Dear colleague,

If the nickel under your thick indium film breaks pairs, Ginzburg–Landau theory makes the order parameter recover from its depressed interface value along a shifted hyperbolic tangent. I derive here that profile, its shift and its cost in free energy, and then evaluate them for a model of your sample. I use SI units, and a prime means d/dx.

I start from four premises, which also fix the range of validity.

First, the superconductor fills the half-space x > 0 and the substrate lies at x < 0. The interface is flat and uniform, and the complex order parameter ψ depends on x alone. There is no magnetic field in the superconductor and no imposed current, and I set the vector potential to zero.

Second, the temperature T lies just below the bulk transition temperature Tc, so that τ = 1 − T/Tc is small and positive, and ψ varies slowly on the microscopic scale. The free-energy density, counted from that of the normal state, is taken to be

g = a|ψ|² + (β/2)|ψ|⁴ + (ħ²/2m)|ψ′|²,  a = −a₀τ.  (1)

Here a₀, β and the mass parameter m are positive constants.

Third, the whole effect of the substrate is an energy γ|ψ(0)|² per unit area, where ψ(0) is the slowly varying order parameter continued to the interface. Pair breaking means γ > 0, so that superconductivity at the interface costs energy. I take γ to be independent of temperature.

Fourth, the equilibrium state is the one that minimises the total free energy, with thermal fluctuations left out, and |ψ| tends to its bulk value as x → ∞.

The bulk state sets the scales. For uniform ψ, the derivative of (1) with respect to |ψ|² is a + β|ψ|². It vanishes at |ψ|² = ψ∞² = |a|/β, where g takes its lowest value, −w, with

w = a²/(2β) = μ₀Hc²/2.  (2)

The last equality defines the thermodynamic critical field Hc. In Gaussian units the same condensation energy density is written Hc²/8π.

Now write ψ = ψ∞ f exp(iφ), with f ≥ 0 and φ real. Then |ψ′|² = ψ∞²(f′² + f²φ′²). The phase appears in no other term, and its contribution cannot be negative, so the minimum has constant φ, which I choose to be zero. The remaining coefficients combine into two lengths,

ξ² = ħ²/(2m|a|),  b = ħ²/(2mγ).  (3)

These are the coherence length ξ and the extrapolation length b. Strong pair breaking corresponds to small b.

Since |a|ψ∞² = 2w, the three terms of (1) become −2wf², wf⁴ and 2wξ²f′². Since γ = |a|ξ²/b, the interface energy becomes 2wξ²f₀²/b, where f₀ = f(0). I define the excess energy per area, σ, as the free energy of the actual state minus that of the same volume filled with bulk superconductor. Subtracting the bulk density −w completes the square 1 − 2f² + f⁴, so that σ = wL with

L = ∫₀^∞ [2ξ²f′² + (1 − f²)²] dx + 2ξ²f₀²/b.  (4)

L is a length: it is the thickness of bulk superconductor whose condensation energy is lost because of the interface. Finding the equilibrium state means minimising L.

To obtain the equation for f, note that (4) is unchanged when f is replaced by |f|. A minimum among non-negative functions is therefore a minimum among all real ones, and I may vary f freely. Change f by a small function η(x) that vanishes at large x. To first order in η, L changes by

δL = ∫₀^∞ [4ξ²f′η′ − 4f(1 − f²)η] dx + 4ξ²f₀η(0)/b.

Integrating the first term by parts produces the boundary term −4ξ²f′(0)η(0), and so

δL = −4∫₀^∞ (ξ²f″ + f − f³)η dx + 4ξ²[f₀/b − f′(0)]η(0).

This must vanish for every η. Choosing first those η with η(0) = 0 gives

ξ²f″ + f − f³ = 0 for x > 0.  (5)

The integral then drops out for any η, and choosing η(0) ≠ 0 gives

f′(0) = f₀/b.  (6)

Equation (6) tells you how to read b from a profile: the tangent at the interface, f₀(1 + x/b), reaches zero a distance b inside the substrate.

Equation (5) can be integrated once. Multiplied by 2f′, its left side is the derivative of ξ²f′² − (1 − f²)²/2, so this combination is constant. As x → ∞ we have f → 1, and ξ²f′² therefore tends to that constant. A function with a finite limit cannot have a slope that tends to a nonzero value, so the constant is zero:

2ξ²f′² = (1 − f²)².  (7)

Taking the square root requires a sign. Suppose f were equal to 1 at some finite x. By (7) its slope would vanish there, and the uniqueness theorem for the initial-value problem of (5) would give f = 1 everywhere, which violates (6) for finite b. Hence f never equals 1, and by (7) f′ never vanishes and keeps one sign. By (6) this sign is positive. The function thus rises towards 1 from below, and

√2 ξ f′ = 1 − f².  (8)

Separating variables gives df/(1 − f²) = dx/(√2 ξ). The left side integrates to artanh f. Calling the constant of integration x₀, I obtain the healing profile

f(x) = tanh[(x + x₀)/(√2 ξ)].  (9)

The boundary condition fixes x₀. Put s₀ = x₀/(√2 ξ). At the interface f₀ = tanh s₀ and f′(0) = 1/(√2 ξ cosh²s₀), so (6) reads

b = f₀/f′(0) = √2 ξ sinh s₀ cosh s₀ = (ξ/√2) sinh 2s₀,

that is,

sinh(√2 x₀/ξ) = √2 b/ξ.  (10)

The hyperbolic sine increases monotonically from zero without bound, so there is one positive x₀ for each positive b. Because sinh y > y for y > 0, this x₀ is smaller than b. The strength of the pair breaking thus shifts the curve (9) along x and leaves its shape unchanged.

For the interface value itself, insert (6) into (8) at x = 0:

1 − f₀² = √2 ξ f₀/b.  (11)

The two roots of this quadratic have the product −1, and the positive one is

f₀ = √2 b/[ξ + √(ξ² + 2b²)].  (12)

Two consequences of (9) describe the recovery inside the film. Writing the hyperbolic tangent in exponentials gives

1 − f = 2/{1 + exp[√2 (x + x₀)/ξ]},  (13)

so at large depth the deficit decays exponentially over the length ξ/√2, whatever the value of b. Inverting (9) shows that f reaches a chosen level p, with f₀ < p < 1, at the depth

xₚ = √2 ξ artanh p − x₀.  (14)

So far I have shown that (9) makes L stationary. One rearrangement proves that it is the absolute minimum and also gives the energy. For any function f,

2ξ²f′² + (1 − f²)² = [√2 ξ f′ − (1 − f²)]² + 2√2 ξ (1 − f²)f′.

The last term is the derivative of 2√2 ξ (f − f³/3), so its integral is fixed by the end values f₀ and 1. For any non-negative trial function that tends to 1, (4) therefore becomes

L = ∫₀^∞ [√2 ξ f′ − (1 − f²)]² dx + G(f₀),

G(f₀) = 2√2 ξ (2/3 − f₀ + f₀³/3) + 2ξ²f₀²/b.  (15)

The integral cannot be negative, and it vanishes when (8) holds. The remaining function has the derivatives

dG/df₀ = −2√2 ξ (1 − f₀²) + 4ξ²f₀/b,

d²G/df₀² = 4√2 ξ f₀ + 4ξ²/b.

The second derivative is positive for f₀ ≥ 0, so G has a single minimum there, at the zero of the first derivative. That zero is given by (11). The profile (9) with the shift (10) thus minimises both parts of L at once, and no trial function has a lower free energy.

The equilibrium value of L is then G evaluated at the root (12). By (11) the interface term 2ξ²f₀²/b equals √2 ξ f₀(1 − f₀²). Adding it to the first term of G gives

σ = wL,  L = (√2/3) ξ (4 − 3f₀ − f₀³).  (16)

The first term of G is the part of L stored inside the film. By (7) it is divided equally between the gradient energy and the lost condensation energy.

For the strongest pair breaking, b → 0, equation (10) gives x₀ = 0 and (12) gives f₀ = 0. The profile is f = tanh[x/(√2 ξ)], the interface term √2 ξ f₀(1 − f₀²) vanishes, and

σ₀ = (4√2/3) ξ μ₀Hc²/2,  (17)

or (4√2/3) ξ Hc²/8π in Gaussian units. Such a boundary removes the condensation energy of a layer of thickness L₀ = (4√2/3) ξ ≈ 1.89 ξ.

To see how a finite b changes this, differentiate L = G with respect to b. The change of f₀ does not contribute, because dG/df₀ = 0 at equilibrium. The explicit dependence on b, together with (11), leaves

dL/db = −2ξ²f₀²/b² = −(1 − f₀²)².  (18)

The excess energy therefore falls monotonically as b grows, and (17) is its upper bound. For b ≪ ξ, equation (12) gives f₀ ≈ b/(√2 ξ), so that dL/db ≈ −1 + b²/ξ². Integrating this from b = 0, and expanding the inverse hyperbolic sine in (10), I find through third order in b

L ≈ L₀ − b + b³/(3ξ²),  x₀ ≈ b − b³/(3ξ²).  (19)

In the opposite case, b ≫ ξ, equation (11) gives 1 − f₀ ≈ ξ/(√2 b). The bracket in (16) is then 6(1 − f₀) to first order, and L ≈ 2ξ²/b. This is the interface term of (4) evaluated for the undisturbed order parameter.

Temperature changes the ratio b/ξ. From (1), (2) and (3),

ξ = ξ₀/√τ,  μ₀Hc = B₀τ,  (20)

where ξ₀ = ħ/√(2ma₀) and B₀ = a₀√(μ₀/β) are constants, while b does not depend on τ by the third premise. As T → Tc the ratio b/ξ thus tends to zero for any finite b, and the boundary approaches the case b = 0. In that limit f₀ is proportional to √τ. Since ψ∞ is also proportional to √τ, the order parameter at the interface vanishes linearly in τ. By (17) the excess energy vanishes as σ ≈ (2√2/3)(ξ₀B₀²/μ₀) τ^(3/2).

For the numerical illustration, take a film of thickness d = 10000 nm on nickel at T = 3.36 K. The compiled Curie temperature of Ni, 627.5 K (Pajda 2001), lies above this temperature, so the substrate is ferromagnetic. I treat it as a laterally infinite slab, magnetised uniformly in its plane. The magnetisation then has no divergence and no component normal to the faces, so it creates no magnetic poles and no field in the film, as the first premise requires.

I represent the indium by a model superconductor with the assumed parameters Tc = 3.5 K, ξ₀ = 250 nm and B₀ = 50 mT, and the contact with the nickel by an assumed extrapolation length b = 100 nm. The numbers that follow belong to this model and are not measured properties of In on Ni.

With τ = 0.040, equations (20) and (2) give ξ = 1250 nm, μ₀Hc = 2 mT and w = 1.59 J/m³. The ratio b/ξ is 0.080. Equation (10) gives the shift x₀ = 99.8 nm, and (12) gives f₀ = 0.0564, so |ψ|² at the interface is 0.32 percent of its bulk value. Further in, (9) gives

f = 0.327 at x = 500 nm,
f = 0.719 at x = 1500 nm,
f = 0.942 at x = 3000 nm.

The decay length of the tail is ξ/√2 = 884 nm, and by (14) the order parameter reaches the fraction p = 0.99 of its bulk value at a depth of 4579 nm, less than half the film thickness. At the depth d of your outer surface, the half-space profile (13) falls short of 1 by 2.2 × 10⁻⁵.

The profile of the model contact, b = 100 nm, runs close to that for b = 0, displaced from it by only x₀ = 99.8 nm. The figure shows both, together with (9) for the weaker pair breaking b = ξ and b = 4ξ, all at T = 3.36 K, where ξ = 1250 nm; the vertical line marks the depth xₚ for the model contact. A larger b moves the same curve further towards the substrate, so that f starts higher at the interface and reaches a given level sooner.

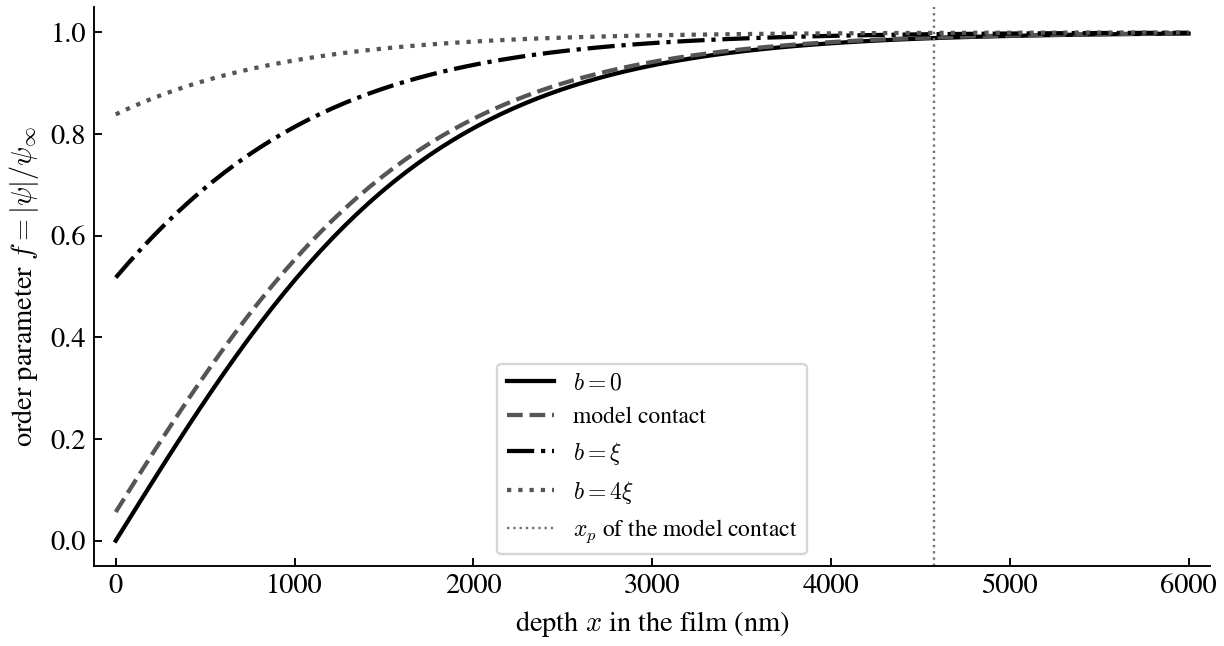

By (16) the lost thickness is L = 2257 nm, of which 99 nm comes from the interface term and 2158 nm from the interior of the film. The excess energy is σ = 3.59 × 10⁻⁶ J/m². For b = 0, equation (17) gives L₀ = 2357 nm and σ₀ = 3.75 × 10⁻⁶ J/m². The difference L₀ − L = 99.8 nm is within one percent of b, in agreement with (19), and the model interface costs 95.8 percent of the energy of a boundary that forces the order parameter to zero.